\section*{Holstein absorption: how a cold metal damps infrared light}

A metal at $T=0$ has no phonons to absorb, yet an electron can take up a photon and emit a phonon in the same event. This tutorial derives the resulting optical scattering rate, inverts it for the electron-phonon transport spectrum $\alpha^2F_{\rm tr}$, and applies it to plasmon damping.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Electrons of charge $-e$ occupy one band $\varepsilon_{\mathbf k}$ in a crystal of volume $V$. Sums over $\mathbf k$ count one spin direction, and phonons do not flip spin. The metal is cubic or isotropic.
\item The field inside the metal is uniform, $E(t)=E_0\cos\omega t$ along $x$. It couples through the intraband velocity $v_x$. Absorption is taken to lowest order in the field and in the electron-phonon coupling.
\item An electron going from $\mathbf k$ to $\mathbf k'$ emits a phonon of branch $\nu$ and angular frequency $\Omega_\nu$ into the phonon vacuum with matrix element $g_\nu$. Both depend on $\mathbf k$ and $\mathbf k'$.
\item Velocities, matrix elements and the density of states are constant across the energy range $\hbar\omega$ about the Fermi energy $E_F$.
\end{enumerate}

With $N=\sum_{\mathbf k}\delta(\varepsilon_{\mathbf k}-E_F)$ and $\langle v_x^2\rangle$ the Fermi-surface average, define the dimensionless transport spectrum
\begin{equation}
\alpha^2F_{\rm tr}(\Omega)=\frac{1}{2N\langle v_x^2\rangle}\sum_{\mathbf k\mathbf k'\nu}|g_\nu|^2(v_x'-v_x)^2\,\delta(\varepsilon_{\mathbf k}-E_F)\,\delta(\varepsilon_{\mathbf k'}-E_F)\,\delta(\hbar\Omega-\hbar\Omega_\nu).
\label{eq:spectrum}
\end{equation}
On a spherical Fermi surface, averaging over the field direction turns $(v_x'-v_x)^2/(2\langle v_x^2\rangle)$ into $1-\cos\theta$, where $\theta$ is the scattering angle. The spectrum therefore weights each collision by the current it destroys.

\subsection*{Step 1: the amplitude}

Since $E=-dA/dt$, the vector potential is $A=-(E_0/\omega)\sin\omega t$. The coupling $eA\sum v_x$, summed over the electrons, contains the absorbing part $\hat W e^{-i\omega t}$ with
\begin{equation}
\hat W=\frac{eE_0}{2i\omega}\sum_{\rm electrons}v_x .
\end{equation}
This operator is diagonal in the band states, so it cannot cause a transition alone. Together with phonon emission there are two orderings:
\begin{itemize}
\item If the field acts first, the intermediate state has the electronic configuration of the initial state $i$, and the energy denominator is $\hbar\omega$.
\item If the phonon is emitted first, the intermediate state is the final state $f$. Energy conservation, $E_f-E_i=\hbar\omega$, makes the denominator $-\hbar\omega$.
\end{itemize}
The sum is
\begin{equation}
M=g_\nu\frac{W_{ii}-W_{ff}}{\hbar\omega},\qquad
|M|^2=|g_\nu|^2\frac{e^2E_0^2(v_x'-v_x)^2}{4\hbar^2\omega^4}.
\label{eq:amplitude}
\end{equation}
Electrons that do not change state cancel in the difference. A collision that leaves $v_x$ unchanged absorbs nothing.

\subsection*{Step 2: the absorbed power}

Each event removes $\hbar\omega$ from the field. The golden rule, with a factor 2 for spin, gives the power per volume
\begin{equation}
P=\frac{2\hbar\omega}{V}\sum_{\mathbf k\mathbf k'\nu}\frac{2\pi}{\hbar}|M|^2 f_{\mathbf k}(1-f_{\mathbf k'})\,\delta(\varepsilon_{\mathbf k'}-\varepsilon_{\mathbf k}+\hbar\Omega_\nu-\hbar\omega).
\end{equation}
The ground state cannot give energy to the field, so no reverse term occurs. Measure $\varepsilon$ and $\varepsilon'$ from $E_F$. By premise 4, the sum splits into the spectrum and the energy integral
\begin{equation}
\int_{-\infty}^{0}d\varepsilon\int_0^\infty d\varepsilon'\,\delta(\varepsilon'-\varepsilon+\hbar\Omega-\hbar\omega)
=\begin{cases}\hbar(\omega-\Omega),&\Omega<\omega,\\0,&\Omega\ge\omega.\end{cases}
\end{equation}
The reason is that the initial energy must lie between $-\hbar(\omega-\Omega)$ and zero for the final state to be empty. From \eqref{eq:spectrum}, the remaining sum at fixed phonon frequency is $2\hbar N\langle v_x^2\rangle\,\alpha^2F_{\rm tr}(\Omega)\,d\Omega$. Since $P=\tfrac12\sigma_1E_0^2$, where $\sigma_1$ is the real part of the conductivity,
\begin{equation}
\sigma_1(\omega)=\frac{4\pi e^2N\langle v_x^2\rangle}{V\omega^3}\int_0^\omega(\omega-\Omega)\,\alpha^2F_{\rm tr}(\Omega)\,d\Omega .
\label{eq:sigma}
\end{equation}

\subsection*{Step 3: the optical scattering rate}

Without collisions, a field $E$ shifts the Fermi sea at the rate $\dot{\mathbf k}=-e\mathbf E/\hbar$. The current density then obeys $dj/dt=\varepsilon_0\omega_p^2E$, with
\begin{equation}
\varepsilon_0\omega_p^2=\frac{2e^2N\langle v_x^2\rangle}{V}.
\end{equation}
Adding the friction term $-j/\tau$ gives the Drude conductivity, for time dependence $e^{-i\omega t}$:
\begin{equation}
\sigma=\frac{\varepsilon_0\omega_p^2}{1/\tau-i\omega},\qquad
\sigma_1=\varepsilon_0\omega_p^2\frac{1/\tau}{\omega^2+1/\tau^2}\simeq\frac{\varepsilon_0\omega_p^2}{\omega^2\tau}\quad(\omega\tau\gg1).
\end{equation}
We define $1/\tau(\omega)$ by this weak-damping form. Comparison with \eqref{eq:sigma} yields Holstein's result,
\begin{equation}
\boxed{\frac1{\tau(\omega)}=\frac{2\pi}{\omega}\int_0^\omega(\omega-\Omega)\,\alpha^2F_{\rm tr}(\Omega)\,d\Omega}
\label{eq:holstein}
\end{equation}

\subsection*{Step 4: reading the spectrum back}

Multiply \eqref{eq:holstein} by $\omega$ and differentiate. The boundary term vanishes because $\omega-\Omega=0$ at the upper limit:
\begin{equation}
\frac{d}{d\omega}\frac{\omega}{\tau}=2\pi\int_0^\omega\alpha^2F_{\rm tr}(\Omega)\,d\Omega .
\end{equation}
A second derivative gives, wherever the spectrum is continuous,
\begin{equation}
\alpha^2F_{\rm tr}(\omega)=\frac1{2\pi}\frac{d^2}{d\omega^2}\left[\frac{\omega}{\tau(\omega)}\right].
\end{equation}

\subsection*{Step 5: the Bloch--Gr\"uneisen model}

Take a spherical Fermi surface of radius $k_F$, longitudinal phonons with $\Omega$ proportional to wave number $q$, and normal scattering with $|g|^2\propto q$. Let the Debye cutoff lie below $2k_F$. The area element on the Fermi surface contributes $q\,dq$, and $1-\cos\theta=q^2/(2k_F^2)$. The product scales as $q^4\,dq$, so
\begin{equation}
\alpha^2F_{\rm tr}(\Omega)=2\lambda_{\rm tr}\left(\frac{\Omega}{\omega_D}\right)^4\quad(\Omega<\omega_D),\qquad
\lambda_{\rm tr}=2\int_0^{\infty}\frac{\alpha^2F_{\rm tr}(\Omega)}{\Omega}\,d\Omega ,
\end{equation}
and zero above the Debye frequency $\omega_D$. The prefactor satisfies the definition of $\lambda_{\rm tr}$, because $2\int_0^{\omega_D}2\lambda_{\rm tr}\Omega^3\,d\Omega/\omega_D^4=\lambda_{\rm tr}$. Inserting the spectrum in \eqref{eq:holstein} gives
\begin{equation}
\frac1{\tau(\omega)}=
\begin{cases}
\dfrac{2\pi}{15}\lambda_{\rm tr}\dfrac{\omega^5}{\omega_D^4},&\omega\le\omega_D,\\
\dfrac{4\pi}{5}\lambda_{\rm tr}\omega_D\left(1-\dfrac{5\omega_D}{6\omega}\right),&\omega\ge\omega_D.
\end{cases}
\label{eq:bg}
\end{equation}
For $\omega\gg\omega_D$ the rate approaches the plateau $(4\pi/5)\lambda_{\rm tr}\omega_D$. Every phonon in the spectrum can then be emitted.

The optical scattering rate $1/\tau(\omega)$ of this model at $T=0$, divided by its plateau $(4\pi/5)\lambda_{\rm tr}\omega_D$, is plotted against $\omega/\omega_D$; in these units the curve does not depend on $\lambda_{\rm tr}$ or $\omega_D$. It is only 1/6 of the plateau at the Debye frequency, and most of the rise takes place above it. The final approach is slow, because the shortfall decreases only as $1/\omega$.

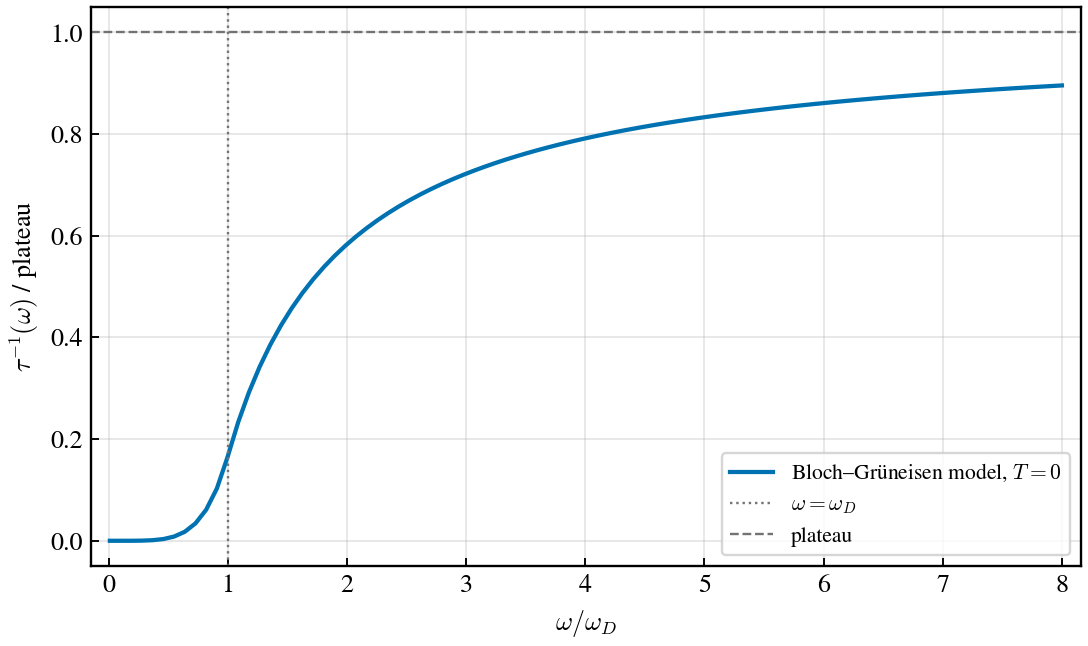

\subsection*{Step 6: comparison with the hot dc rate}

Now let $k_BT\gg\hbar\omega_D$, with phonons in equilibrium and the electron distribution rigidly displaced:
\begin{equation}
\delta f_{\mathbf k}=u\,v_x\left(-\frac{\partial f_0}{\partial\varepsilon}\right).
\end{equation}
Here $u$ sets the size of the displacement and $f_0$ is the Fermi function. Velocities and matrix elements are taken constant over the thermal energy range. Phonon energies are small compared with $k_BT$, so collisions are treated as elastic. Emission and absorption add to a symmetric rate
\begin{equation}
R_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\sum_\nu|g_\nu|^2(2n_\nu+1)\,\delta(\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k'}),\qquad
2n_\nu+1\simeq\frac{2k_BT}{\hbar\Omega_\nu},
\end{equation}
where $n_\nu$ is the Bose occupation. The products $f_{\mathbf k}f_{\mathbf k'}$ cancel between forward and reverse collisions. Exchanging $\mathbf k$ and $\mathbf k'$ and averaging the two forms gives
\begin{equation}
\frac{d}{dt}\sum_{\mathbf k}v_x\delta f_{\mathbf k}
=-\frac u2\sum_{\mathbf k\mathbf k'}R_{\mathbf k\mathbf k'}(v_x-v_x')^2\left(-\frac{\partial f_0}{\partial\varepsilon}\right).
\end{equation}
Division by $\sum v_x\delta f=uN\langle v_x^2\rangle$ and use of \eqref{eq:spectrum} produce
\begin{equation}
\frac1{\tau_{\rm dc}(T)}=2\pi\int_0^\infty\alpha^2F_{\rm tr}(\Omega)\frac{2k_BT}{\hbar\Omega}\,d\Omega
=\frac{2\pi\lambda_{\rm tr}k_BT}{\hbar}.
\label{eq:dc}
\end{equation}
With $\Theta=\hbar\omega_D/k_B$, the cold optical plateau divided by this hot dc rate is
\begin{equation}
\frac{(4\pi/5)\lambda_{\rm tr}\omega_D}{2\pi\lambda_{\rm tr}k_BT/\hbar}=\frac25\,\frac{\Theta}{T}.
\label{eq:ratio}
\end{equation}
The coupling strength cancels. Here $T$ is the temperature of the dc reference, while the optical rate belongs to $T=0$.

\subsection*{Numerical illustration: a cold plasmonic film}

Consider a model metal film standing in for a gold plasmonic structure, in the cryogenic limit $T=0$. Its assumed parameters are $\hbar\omega_D=$ 15 meV and $\lambda_{\rm tr}=$ 0.15, and its band is assumed to satisfy the premises at the photon energy 0.8 eV. The results belong to this model, not to gold.

To connect the rate with a plasmon, take a quasi-static mode in a lossless dielectric. Its shape and surroundings fix a real number $\kappa>0$ such that resonance occurs at permittivity $-\kappa$. Let the metal have a real background permittivity $\varepsilon_b$ and the constant Drude rate $1/\tau(\omega_0)$ across the line. Then
\begin{equation}
\varepsilon_b-\frac{\omega_p^2}{\omega(\omega+i/\tau)}=-\kappa
\quad\Longrightarrow\quad
\omega^2+\frac{i\omega}{\tau}=\omega_0^2,\qquad
\omega_0^2=\frac{\omega_p^2}{\varepsilon_b+\kappa}.
\end{equation}
The roots are $\omega=\pm\sqrt{\omega_0^2-1/(4\tau^2)}-i/(2\tau)$. The amplitude decays at $1/(2\tau)$, so the energy decays at $1/\tau$.

Set $\hbar\omega_0$ equal to the photon energy. The upper line of \eqref{eq:bg} does not apply since $\omega_0>\omega_D$; the lower line gives:
\begin{center}
\begin{tabular}{ll}
Plateau, $\hbar(4\pi/5)\lambda_{\rm tr}\omega_D$ & 5.65 meV\\
Damping at the mode, $\hbar/\tau(\omega_0)$ & 5.57 meV\\
Energy decay time, $\tau(\omega_0)$ & 118 fs\\
Quality factor, $\omega_0\tau(\omega_0)$ & 144
\end{tabular}
\end{center}
The quality factor confirms the weak-damping condition used in Step 3.

For a reference, evaluate the linear law \eqref{eq:dc} at 300 K. It gives $\hbar/\tau_{\rm dc}=$ 24.4 meV. This is a point on the high-temperature line, not a full calculation of the dc rate at that temperature. The model has $\Theta=$ 174 K, and \eqref{eq:ratio} gives a plateau-to-reference ratio of 0.232. Cooling therefore leaves a finite plasmon damping in this model, because the photon supplies the energy for phonon emission.